\textbf{Question.} How can deuterium speed up a reaction in which no C--H bond breaks? I am thinking of H atom addition to C$_2$H$_4$ versus C$_2$D$_4$. Does Streitwieser's estimate of such secondary isotope effects follow from a minimal model, and in what sense is it a limit?

\textbf{Answer.} One reaction coordinate and one bend suffice.

\textbf{Model.} Fix the carbon skeleton. Let $x$ describe the incoming atom and $y$ the bend of a retained atom L = H or D on the attacked carbon:
\begin{equation}
\mathcal H=\frac{p_x^2}{2M}+V(x)+\frac{p_y^2}{2m_{\mathrm L}}+\frac12\kappa(x)y^2 .
\end{equation}
The mass $M$, the barrier profile $V$ and the stiffness $\kappa>0$ are isotope independent. The mixed derivative $\kappa'(x)y$ vanishes at $y=0$, so the bend is a normal mode at the saddle point. Call its wavenumbers for hydrogen $\nu$ in the reactant and $\nu^\ddagger$ at the saddle. Deuteration divides both by $r=\sqrt{m_{\mathrm D}/m_{\mathrm H}}$; for these effective masses assume $r=1.35$.

\textbf{Solution.} Use transition-state theory with a quantized bend, without tunnelling or recrossing. With $u=hc\nu/k_BT$, the bend's partition function is
\begin{equation}
z(u)=\sum_{n=0}^\infty e^{-(n+1/2)u}=\frac{1}{2\sinh(u/2)} .
\end{equation}
Then $k_{\mathrm H}=A\,z(u^\ddagger)/z(u)$ and $k_{\mathrm D}=A\,z(u^\ddagger/r)/z(u/r)$, with a common factor $A$. Hence $K=k_{\mathrm H}/k_{\mathrm D}$ obeys
\begin{equation}
\ln K=\phi(u)-\phi(u^\ddagger),\qquad \phi(u)=\ln\frac{\sinh(u/2)}{\sinh(u/2r)} .
\end{equation}
Separating the zero-point energy gives
\begin{equation}
\phi(u)=\frac u2\left(1-\frac1r\right)+\ln\frac{1-e^{-u}}{1-e^{-u/r}} .
\end{equation}
The last term describes thermal excitation and vanishes as $T\to0$. Dropping it, and multiplying over independent modes $i$ with the same $r$, yields Streitwieser's general formula:
\begin{equation}
K_S=\exp\left[\frac CT\sum_i(\nu_i-\nu_i^\ddagger)\right],\qquad
C=\frac{hc}{2k_B}\left(1-\frac1r\right)=0.187\ \mathrm{cm\,K}.
\end{equation}
A stiffening mode adds more zero-point energy to the barrier for H than for D, making the effect inverse, $K_S<1$.

\textbf{The bound.} With $B(s)=s/(e^s-1)$,
\begin{equation}
u\,\phi'(u)=\frac u2\left(1-\frac1r\right)+B(u)-B(u/r).
\end{equation}
For $s>0$, $B$ decreases, because the series of $(e^s-1)/s$ has positive coefficients. But $B(s)+s/2$ increases, its derivative being $(\sinh s-s)/[4\sinh^2(s/2)]$. For $r>1$ these facts give $0<\phi'<(1-1/r)/2$. Integrating between $u^\ddagger$ and $u\ne u^\ddagger$,
\begin{equation}
0<\frac{\ln K}{\ln K_S}<1 .
\end{equation}
Within this model the estimate has the right direction and overstates the size. The bound carries over to several modes if all shift the same way.

\textbf{Numbers.} Take $T=298$ K and assume bends of 800 cm$^{-1}$ at a planar carbon and 1350 cm$^{-1}$ at a tetrahedral one. Complete softening from tetrahedral to planar gives $K_S=1.41$ per deuterium, an upper bound on the model's $K=1.37$.

Addition to ethylene runs the other way, from $\nu=800$ cm$^{-1}$. Give each of the two retained atoms on the attacked carbon one independent bend, and leave all other modes unchanged so that they cancel. Then $k(\mathrm{C_2H_4})/k(\mathrm{C_2D_4})=K^2$. For three assumed saddle wavenumbers the model gives:

\begin{center}
\begin{tabular}{ccccc}
$\nu^\ddagger$ (cm$^{-1}$) & $K_S$ & $K$ & $K_S^2$ & $K^2$\\
\hline
900 & 0.939 & 0.949 & 0.882 & 0.900\\
1100 & 0.829 & 0.848 & 0.687 & 0.719\\
1350 & 0.709 & 0.731 & 0.502 & 0.535
\end{tabular}
\end{center}

The last row's per-deuterium values are the reciprocals of the softening values. Since $\phi'>0$, $K$ falls steadily as $\nu^\ddagger$ rises. For any stiffening up to the tetrahedral value, the model's C$_2$D$_4$ therefore reacts faster, by a factor of at most 1.87, below Streitwieser's limit of 1.99.

The isotope effect per deuterium, $k_{\mathrm H}/k_{\mathrm D}$, is plotted against $\nu^\ddagger$ for $\nu=800$ cm$^{-1}$, $T=298$ K and $r=1.35$. The model's $K$ and Streitwieser's $K_S$ both pass through 1 at $\nu^\ddagger=\nu$: a bend that softens gives a normal effect, and one that stiffens, as in addition to ethylene, an inverse effect. On either side $K$ lies between 1 and $K_S$, so the estimate limits the size of the effect in both directions.

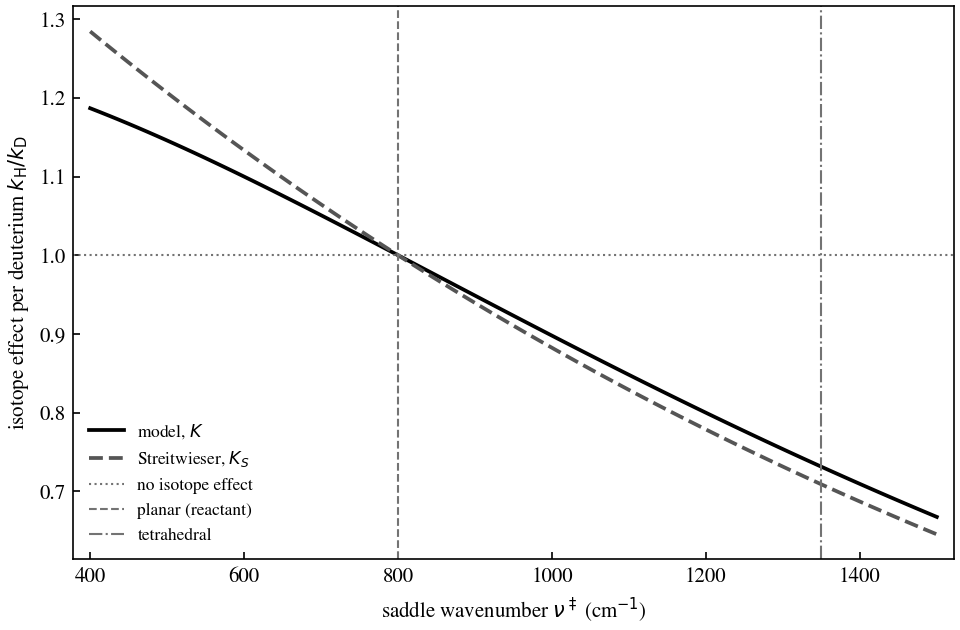

